Dear colleague,

A viscosity law that adds a fragile and a strong term has a crossover temperature which follows in closed form from four of its parameters. I derive the law from stated premises, find that temperature and the width of the crossover, and show under which condition the cold liquid obeys the Arrhenius law. I then give a criterion for crystallisation to hide the crossover from your viscometer, a way to locate it from readings on either side, and numbers for a model phase-change melt.

\section*{Premises and the viscosity law}

Let $T$ be the absolute temperature, $k_B$ Boltzmann's constant and $\eta$ the shear viscosity. I write $\ln$ for the natural logarithm and express the viscosity through
\begin{equation}
y=\log_{10}(\eta/\eta_0),\qquad \eta_0=1\ \mathrm{Pa\,s}.
\end{equation}
Four premises define the model liquid.

\emph{Premise 1.} At each temperature the liquid is in internal equilibrium, which is metastable below the melting point. Its viscosity obeys the Adam--Gibbs relation
\begin{equation}
\eta=\eta_\infty\exp\!\left(\frac{B}{T S_c}\right),
\label{eq:ag}
\end{equation}
where $S_c(T)$ is the configurational entropy per atom, and the viscosity $\eta_\infty$ and the energy $B$ are positive constants.

\emph{Premise 2.} The configurations counted in $S_c$ are those of the floppy modes, the motions that the bonding constraints leave free. There are $f(T)$ such modes per atom. Each has the same number $\Omega>1$ of states, independently of the other modes and of temperature.

\emph{Premise 3.} Floppy modes arise from the release of two kinds of constraint. The two contributions add, and each is proportional to a Boltzmann factor:
\begin{equation}
f(T)=f_1e^{-H_1/k_BT}+f_2e^{-H_2/k_BT}.
\label{eq:f}
\end{equation}
The release energies $H_i$ and the prefactors $f_i$ are constants.

\emph{Premise 4.} The first kind has both the larger release energy and the larger prefactor: $H_1>H_2\ge0$ and $f_1>f_2>0$.

By Premise 2, a sample of $N$ atoms has $\Omega^{Nf}$ configurations. Boltzmann's formula gives it the entropy $k_B\ln\Omega^{Nf}$, so that the entropy per atom is
\begin{equation}
S_c=k_B f(T)\ln\Omega .
\label{eq:sc}
\end{equation}
Divide Eq.~\eqref{eq:ag} by $\eta_0$ and take the decimal logarithm. With $A=\log_{10}(\eta_\infty/\eta_0)$ the result is
\begin{equation}
y=A+\frac{1}{T\,g(T)},\qquad g(T)=\frac{S_c(T)\ln10}{B}.
\label{eq:yg}
\end{equation}
Inserting Eqs.~\eqref{eq:f} and \eqref{eq:sc} splits $g$ into two terms, $g=g_1+g_2$, with
\begin{equation}
g_i=W_ie^{-C_i/T},\qquad C_i=\frac{H_i}{k_B},\qquad
W_i=\frac{k_Bf_i\ln\Omega\,\ln10}{B}.
\label{eq:gi}
\end{equation}
The $C_i$ are temperatures and the $W_i$ are inverse temperatures. The viscosity law is therefore
\begin{equation}
\log_{10}\frac{\eta}{\eta_0}=A+\frac{1}{T\left[W_1e^{-C_1/T}+W_2e^{-C_2/T}\right]},
\label{eq:law}
\end{equation}
and Premise 4 becomes $C_1>C_2\ge0$ and $W_1>W_2>0$. The product $Tg$ rises strictly from zero to infinity as $T$ does, because $g$ is positive, bounded and increasing. Hence the viscosity falls strictly on heating, from infinity towards $\eta_\infty$, and each value of $y$ above $A$ belongs to one temperature.

\section*{Which term is fragile}

To name the two terms we need the slope of the Arrhenius plot, that is, of $y$ against $x=1/T$. Define the share of the first term in $g$, and the mean of the $C_i$ weighted with the shares, by
\begin{equation}
p=\frac{g_1}{g_1+g_2},\qquad \bar C=pC_1+(1-p)C_2 .
\label{eq:share}
\end{equation}
Since $dg_i/dx=-C_ig_i$, the sum obeys $dg/dx=-\bar Cg$. Differentiating $y=A+x/g$ then gives
\begin{equation}
\frac{dy}{dx}=\frac1g-\frac{x}{g^2}\frac{dg}{dx}=\frac{1+\bar Cx}{g}.
\label{eq:slope}
\end{equation}
I define the apparent activation energy as $E=k_B\,d\ln(\eta/\eta_0)/dx$. Because $\ln(\eta/\eta_0)=y\ln10$, it is
\begin{equation}
E(T)=\frac{k_B\ln10}{g(T)}\left(1+\frac{\bar C(T)}{T}\right).
\label{eq:E}
\end{equation}

By convention the glass temperature $T_g$ is the temperature at which $y$ equals $y_g=12$; I take $A<y_g$, so that $T_g$ exists. The fragility index $m$ is the slope of $y$ against $T_g/T$ at $T_g$, which is Eq.~\eqref{eq:slope} divided by $T_g$. Equation~\eqref{eq:yg} gives $1/[T_g\,g(T_g)]=y_g-A$, and therefore
\begin{equation}
m=(y_g-A)\left(1+\frac{\bar C(T_g)}{T_g}\right).
\label{eq:m}
\end{equation}
For a liquid with a single term, $\bar C$ is the constant $C_i$ of that term. Among such liquids with the same $A$ and $T_g$, the one with the larger $C_i$ has the larger index, and $C_i=0$ gives the least value, $y_g-A$. In this sense the first term is the fragile one and the second is the strong one.

\section*{The crossover temperature}

Introduce the two constants
\begin{equation}
\Delta C=C_1-C_2,\qquad L=\ln\frac{W_1}{W_2},
\end{equation}
both positive by Premise 4. The ratio of the fragile to the strong term is
\begin{equation}
r(T)=\frac{g_1}{g_2}=\frac{W_1}{W_2}\,e^{-(C_1-C_2)/T}=\exp\!\left(L-\frac{\Delta C}{T}\right).
\label{eq:r}
\end{equation}
As $\Delta C>0$, this ratio is continuous and strictly increasing in $T$. It tends to zero for $T\to0$ and to $W_1/W_2>1$ for $T\to\infty$. It therefore passes through unity once, at the temperature $T_x$ where the exponent vanishes. Solving $L-\Delta C/T_x=0$ gives the crossover temperature:
\begin{equation}
\boxed{\,T_x=\frac{C_1-C_2}{\ln(W_1/W_2)}\,}
\label{eq:Tx}
\end{equation}
Above $T_x$ the fragile term is the larger, and below $T_x$ the strong term is. The logarithm in Eq.~\eqref{eq:Tx} is the natural one, although the law is written for a decimal logarithm, because the factor $\ln10$ is common to both $W_i$ and cancels in their ratio.

Both inequalities of Premise 4 enter the result. If $C_1>C_2$ but $W_1\le W_2$, Eq.~\eqref{eq:r} gives $r<1$ at every finite temperature, and the terms never cross. If $C_1=C_2$, the ratio is constant and the law reduces to a single term.

With the definitions in Eq.~\eqref{eq:gi}, the result reads
\begin{equation}
T_x=\frac{H_1-H_2}{k_B\ln(f_1/f_2)} .
\end{equation}
The constants $\eta_\infty$, $B$ and $\Omega$ have dropped out. The crossover lies where the larger prefactor of the first kind of constraint makes up for its smaller Boltzmann factor.

You can also read $T_x$ from the curves $y_i=A+1/(Tg_i)$ that each term would give alone. They intersect where $g_1=g_2$, which is at $T_x$. The full curve does not pass through their intersection, for $g=g_1+g_2$ implies
\begin{equation}
\frac{1}{y-A}=\frac{1}{y_1-A}+\frac{1}{y_2-A}.
\end{equation}
It lies below both single-term curves, and at the crossover its height above $A$ is half of theirs:
\begin{equation}
y(T_x)=A+\frac{e^{C_2/T_x}}{2W_2T_x}.
\label{eq:yx}
\end{equation}

\section*{The width of the crossover}

The function $g$ is positive and smooth for $T>0$, so the viscosity and all its derivatives are continuous at $T_x$. The change of regime is spread over an interval, which I measure with the share $p=r/(1+r)$. Substituting $L=\Delta C/T_x$ in Eq.~\eqref{eq:r} gives
\begin{equation}
p(T)=\frac{1}{1+\exp\left[\Delta C\left(1/T-1/T_x\right)\right]},
\label{eq:p}
\end{equation}
which increases with $T$ and equals $1/2$ at $T_x$. Let the crossover interval run from the temperature $T_-$ at which $p=1/10$ to the temperature $T_+$ at which $p=9/10$. At these ends $r=1/9$ and $r=9$, so Eq.~\eqref{eq:r} yields
\begin{equation}
T_-=\frac{\Delta C}{L+\ln9},\qquad T_+=\frac{\Delta C}{L-\ln9}.
\label{eq:ends}
\end{equation}
The upper end exists provided $W_1/W_2>9$, which I assume whenever I use it. Subtracting the two temperatures and using $\Delta C=LT_x$, we find
\begin{equation}
\frac{T_+-T_-}{T_x}=\frac{2L\ln9}{L^2-(\ln9)^2}.
\label{eq:width}
\end{equation}
The relative width is thus fixed by the ratio $W_1/W_2$, and it shrinks as that ratio grows.

\section*{The low-temperature limit}

I call the low-temperature limit Arrhenius if the ratio of $\eta$ to some function $\eta_*\exp(E_*/k_BT)$, with constant $\eta_*$ and $E_*$, tends to one as $T\to0$. By Premise 1 this is a statement about the equilibrium liquid. From Eq.~\eqref{eq:share} we have $1/g=(1-p)/g_2$, so the law can be rewritten without approximation as
\begin{equation}
y=A+\frac{(1-p)\,e^{C_2/T}}{W_2T}.
\label{eq:rewrite}
\end{equation}

Take first $C_2=0$. The strong term alone then gives the straight line $y_2=A+1/(W_2T)$, and Eq.~\eqref{eq:rewrite} says that the liquid falls short of this line by $p/(W_2T)$. Since $0<p<r$, the shortfall is bounded:
\begin{equation}
0<y_2-y=\frac{p}{W_2T}<\frac{W_1}{W_2^2\,T}\,e^{-C_1/T}.
\label{eq:bound}
\end{equation}
The right-hand side tends to zero as $T\to0$, because the exponential decays faster than $1/T$ grows. A vanishing difference of logarithms means that the ratio of the viscosities tends to one. Hence
\begin{equation}
\eta\sim\eta_\infty\exp\!\left(\frac{E_s}{k_BT}\right)\quad(T\to0),\qquad
E_s=\frac{k_B\ln10}{W_2},
\label{eq:arr}
\end{equation}
which is the Arrhenius law. In terms of the premises, $H_2=0$ means that $f_2$ modes per atom stay floppy at every temperature. The entropy then tends to the positive value $S_0=k_Bf_2\ln\Omega$, and Eq.~\eqref{eq:gi} turns the activation energy into $E_s=k_BB/S_0$.

Now take $C_2>0$. An Arrhenius limit would make $T(y-A)$ tend to the finite value $E_*/(k_B\ln10)$. By Eq.~\eqref{eq:rewrite}, however, this product equals $(1-p)e^{C_2/T}/W_2$, which diverges because $p\to0$. Within the premises, the limit is therefore Arrhenius if and only if $C_2=0$. I set $C_2=0$ in everything that follows.

\section*{The steepest point of the Arrhenius plot}

The inflection of your Arrhenius plot lies at a temperature different from $T_x$. To find it, put $u=C_1/T$, so that $p=1/(1+e^{u-L})$ and the crossover is at $u=L$. With $\bar C=pC_1$ and $1/g=(1-p)/W_2$, Eq.~\eqref{eq:E} becomes
\begin{equation}
\frac{E}{E_s}=(1-p)(1+up).
\label{eq:Eu}
\end{equation}
For $u\to\infty$ both $p$ and $up$ vanish, so $E\to E_s$, in agreement with Eq.~\eqref{eq:arr}. At the crossover $p=1/2$, which gives
\begin{equation}
E(T_x)=\frac{L+2}{4}\,E_s .
\label{eq:Ex}
\end{equation}

To differentiate Eq.~\eqref{eq:Eu}, use $dp/du=-p(1-p)$. The term $1-p$ has the derivative $p(1-p)$, and the term $up(1-p)$ has the derivative $p(1-p)[1+u(2p-1)]$. Adding the two and using $2p-1=-\tanh[(u-L)/2]$, we obtain
\begin{equation}
\frac{1}{E_s}\frac{dE}{du}=p(1-p)\left[2-u\tanh\frac{u-L}{2}\right].
\end{equation}
The product $u\tanh[(u-L)/2]$ is negative or zero for $0<u\le L$, and it rises strictly from zero to infinity for $u>L$. The bracket therefore changes sign once, from positive to negative, at the root $u^*>L$ of
\begin{equation}
u^*\tanh\frac{u^*-L}{2}=2 .
\label{eq:ustar}
\end{equation}
On cooling, $E$ thus rises to a single maximum at $T^*=C_1/u^*$ and then falls towards $E_s$. Since $u^*>L$, this maximum, which is the inflection of the plot, lies below $T_x$.

At the root, Eq.~\eqref{eq:ustar} gives $p=1/2-1/u^*$. It follows that $1-p=(u^*+2)/(2u^*)$ and $1+u^*p=u^*/2$, and Eq.~\eqref{eq:Eu} yields
\begin{equation}
E_{\max}=\frac{u^*+2}{4}\,E_s .
\label{eq:Emax}
\end{equation}
The distance between the two temperatures can be bounded as well. Equation~\eqref{eq:ustar} is equivalent to $u^*-L=2\,\mathrm{artanh}(2/u^*)$, and $(T_x-T^*)/T_x=(u^*-L)/u^*$. For $L>2$, replacing $u^*$ by the smaller number $L$ in the argument and in the denominator gives
\begin{equation}
0<\frac{T_x-T^*}{T_x}<\frac2L\,\mathrm{artanh}\frac2L .
\label{eq:shift}
\end{equation}

\section*{When crystallisation hides the crossover}

Whether you can take a reading near $T_x$ depends on how long the sample stays liquid there. Three further premises specify this.

\emph{Premise 5.} Each isothermal hold starts from a fully liquid, unbounded sample that contains point-like growth centres, placed independently at random with number density $n$. No new centres form. From the start of the hold, a spherical crystal grows from each centre at a constant speed $v(T)$ and stops where it meets another.

\emph{Premise 6.} Below the melting point $T_m$, the speed has the Wilson--Frenkel form $v=(D/d)[1-\exp(-\Delta\mu/k_BT)]$. Here $d$ is an atomic diameter, the diffusivity obeys the Stokes--Einstein relation $D=k_BT/(3\pi d\eta)$, and the driving force per atom is $\Delta\mu=Q(1-T/T_m)$, with a constant heat of fusion $Q$ per atom. At and above $T_m$ no crystal grows.

\emph{Premise 7.} A viscosity reading needs a hold of duration $t_r$, and it is valid if the crystalline fraction does not exceed a tolerance $X_r$ during that hold.

By Premise 5, a point is still liquid at time $t$ when no centre lies within the distance $vt$ of it. The number of centres in that sphere has a Poisson distribution with mean $4\pi n(vt)^3/3$, and the probability of finding none is the exponential of minus this mean. The crystalline fraction is therefore
\begin{equation}
X(t)=1-\exp\!\left[-\frac{4\pi}{3}\,n\,(vt)^3\right].
\end{equation}
It reaches the tolerance when $vt$ equals the length
\begin{equation}
\ell=\left[-\frac{3\ln(1-X_r)}{4\pi n}\right]^{1/3}.
\label{eq:ell}
\end{equation}
Premise 6 lets us write $v=v_0\phi$, a kinetic factor times a thermodynamic one:
\begin{equation}
v_0(T)=\frac{k_BT}{3\pi d^2\eta(T)},\qquad
\phi(T)=1-\exp\!\left[-\frac{Q}{k_B}\left(\frac1T-\frac1{T_m}\right)\right].
\end{equation}
The time available for a reading below $T_m$ is then
\begin{equation}
t_{\mathrm{cr}}(T)=\frac{\ell}{v_0(T)\,\phi(T)},
\label{eq:tcr}
\end{equation}
and by Premise 7 a temperature is hidden from you if $t_{\mathrm{cr}}(T)<t_r$.

One inequality can settle this for the whole crossover interval. The factor $v_0$ increases with $T$, because the viscosity decreases. The factor $\phi$ is positive below $T_m$ and decreases with $T$. If $T_+<T_m$, then throughout the interval $v_0\ge v_0(T_-)$ and $\phi\ge\phi(T_+)$, so that
\begin{equation}
t_{\mathrm{cr}}(T)\le t_{\mathrm{b}}=\frac{\ell}{v_0(T_-)\,\phi(T_+)}
\qquad(T_-\le T\le T_+).
\label{eq:tb}
\end{equation}
The condition $t_{\mathrm{b}}<t_r$ is therefore sufficient for the entire interval to be hidden.

\section*{Locating a hidden crossover}

Suppose that $A$ is known. By Eq.~\eqref{eq:yg}, each valid reading then gives you $g=1/[T(y-A)]$. Take one reading at a cold temperature $T_c$ below the hidden range, and two at temperatures $T_a<T_b$ above the melting point. The cold reading gives
\begin{equation}
g(T_c)=W_2\left[1+r(T_c)\right],
\label{eq:cold}
\end{equation}
so using it as an estimate of $W_2$ overstates that constant by the fraction $r(T_c)$. Subtracting $W_2$ from the hot readings isolates the fragile term, $h_j=g(T_j)-W_2=W_1e^{-C_1/T_j}$ for $j=a,b$. The ratio $h_b/h_a$ determines $C_1$. The ratio $h_a/W_2$ is $r(T_a)=\exp[C_1(1/T_x-1/T_a)]$, which then determines $T_x$:
\begin{equation}
C_1=\frac{\ln(h_b/h_a)}{1/T_a-1/T_b},\qquad
\frac1{T_x}=\frac1{T_a}+\frac{\ln(h_a/W_2)}{C_1}.
\label{eq:recover}
\end{equation}

To see how errors of the hot readings pass into $T_x$, define the length of the extrapolation in units of their spacing,
\begin{equation}
\lambda=\frac{1/T_x-1/T_a}{1/T_a-1/T_b}.
\end{equation}
Eliminating $C_1$ from Eq.~\eqref{eq:recover} gives $\ln(h_a/W_2)=\lambda\ln(h_b/h_a)$. Differentiate this at fixed $A$, $W_2$, $T_a$ and $T_b$. The term containing $d\lambda$ is $\ln(h_b/h_a)\,d\lambda=-C_1\,dT_x/T_x^2$, and hence
\begin{equation}
\frac{C_1}{T_x^2}\,dT_x=\lambda\,\frac{dh_b}{h_b}-(1+\lambda)\,\frac{dh_a}{h_a}.
\end{equation}
Write $y_j$ and $p_j$ for the values at $T_j$. From $g=1/[T(y-A)]$ we have $dh_j=-g(T_j)\,dy_j/(y_j-A)$, while $h_j=p_j\,g(T_j)$. Substitution gives
\begin{equation}
dT_x=\frac{T_x^2}{C_1}\left[\frac{(1+\lambda)\,dy_a}{p_a\,(y_a-A)}-\frac{\lambda\,dy_b}{p_b\,(y_b-A)}\right].
\label{eq:err}
\end{equation}
To first order, a relative error $\varepsilon$ in a viscosity corresponds to $dy=\varepsilon/\ln10$. Its effect on $T_x$ grows with the length of the extrapolation and with the closeness of the reading to the limit $A$.

\section*{Numerical illustration}

Take a model phase-change melt that stands in for $\mathrm{Ge_2Sb_2Te_5}$ with a hypothetical crossover. All its parameters are assumed, so the results belong to the model and are not properties of the compound. For the viscosity I assume $A=-3$, $W_1=100\ \mathrm{K^{-1}}$, $W_2=0.00016\ \mathrm{K^{-1}}$, $C_1=8000$ K and $C_2=0$. For crystallisation I assume $T_m=900$ K, $Q=0.12$ eV, $d=0.3$ nm and a mean density of one centre per cube of edge $100$ nm. Let your reading take $t_r=1000$ s, with the tolerance $X_r=0.01$.

These parameters give $L=13.35$, and Eq.~\eqref{eq:Tx} places the crossover at
\begin{equation}
T_x=599.5\ \mathrm{K}.
\end{equation}
By Eqs.~\eqref{eq:ends} and \eqref{eq:width}, the crossover interval runs from $515$ K to $718$ K and has a relative width of $0.338$. The Arrhenius limit has the activation energy $E_s=1.24$ eV. Solving Eq.~\eqref{eq:law} for $y=y_g$ gives $T_g=416$ K, where Eq.~\eqref{eq:m} yields $m=15.8$, against the least value $y_g-A=15$.

The root of Eq.~\eqref{eq:ustar} is $u^*=13.64$. The Arrhenius plot is thus steepest at $T^*=586.5$ K, where Eq.~\eqref{eq:Emax} gives $E_{\max}=4.85$ eV. The relative distance of this point from $T_x$ is $0.0217$, below the bound of $0.0226$ from Eq.~\eqref{eq:shift}.

Equation~\eqref{eq:ell} gives $\ell=13.4$ nm. The table lists the results of Eqs.~\eqref{eq:law}, \eqref{eq:E}, \eqref{eq:p} and \eqref{eq:tcr} for a cold reading at $T_c=450$ K and for three points of the crossover interval. A negative entry in the last column marks a hidden temperature.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & $T$ (K) & $p$ & $y$ & $E$ (eV) & $\log_{10}(t_{\mathrm{cr}}/t_r)$\\
\hline
$T_c$ & $450$ & $0.012$ & $10.73$ & $1.48$ & $2.1$\\
$T_-$ & $515$ & $1/10$ & $7.93$ & $2.85$ & $-0.7$\\
$T_x$ & $599$ & $1/2$ & $2.21$ & $4.76$ & $-6.4$\\
$T_+$ & $718$ & $9/10$ & $-2.13$ & $1.37$ & $-10.6$\\
\hline
\end{tabular}
\end{center}

At the crossover the sample reaches the tolerance after $0.415$ ms. The upper end $T_+$ lies below $T_m$, and Eq.~\eqref{eq:tb} gives $t_{\mathrm{b}}=417$ s, which is shorter than $t_r$. The whole crossover interval is therefore hidden, and with it the inflection at $T^*$, whereas the reading at $T_c$ is valid.

The full law bends from the strong curve to the fragile one mainly between $T_-$ and $T_+$, where you can take no valid reading. The figure shows $y-A$ on a logarithmic axis against $T$, for both terms together and for each alone, with $W_1=100\ \mathrm{K^{-1}}$, $W_2=0.00016\ \mathrm{K^{-1}}$, $C_1=8000$ K and $C_2=0$. The single-term curves intersect at $T_x=599.5$ K, where the full law has half their value.

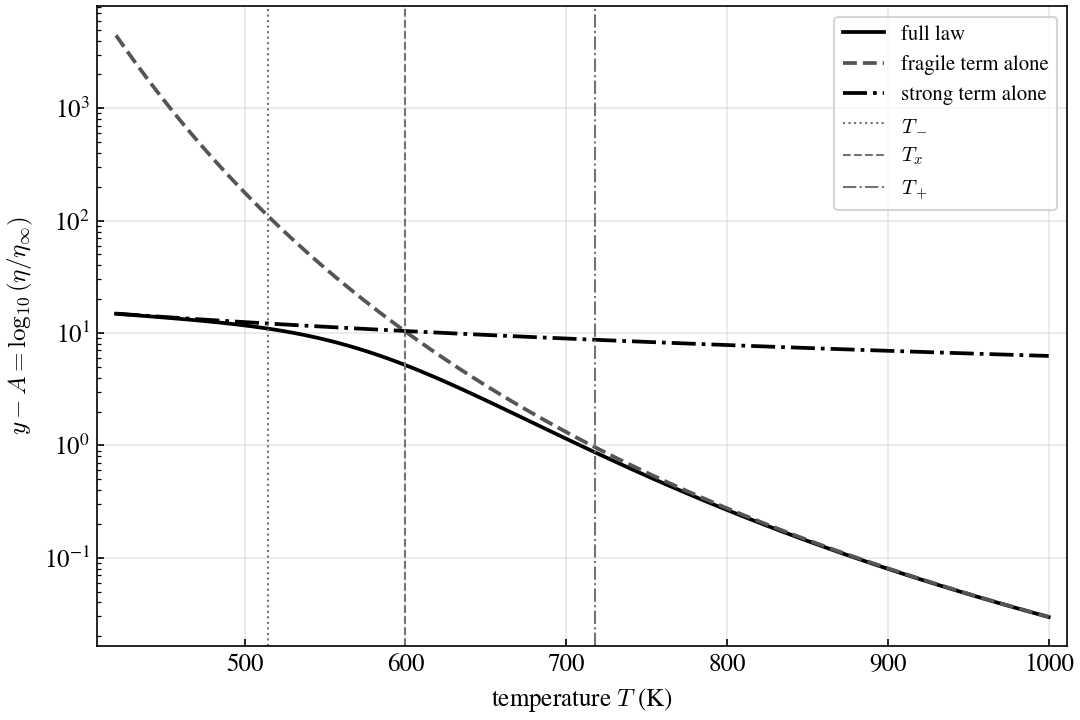

Finally, add hot readings at $T_a=920$ K and $T_b=1000$ K. They have $y_a-A=0.0644$ and $y_b-A=0.0297$, and the extrapolation has the length $\lambda=6.68$. By Eq.~\eqref{eq:cold}, the cold reading overstates $W_2$ by the fraction $0.012$. With this estimate and error-free readings, Eq.~\eqref{eq:recover} returns $600.0$ K, which is $0.55$ K above the model's crossover temperature. By Eq.~\eqref{eq:err}, a viscosity that is too high by the fraction $\varepsilon=0.001$ shifts the result, to first order, by $2.4$ K if the error is at $T_a$ and by $-4.4$ K if it is at $T_b$. In this model, an error of that size in either hot reading displaces the inferred $T_x$ further than does the neglect of the fragile term in your cold reading.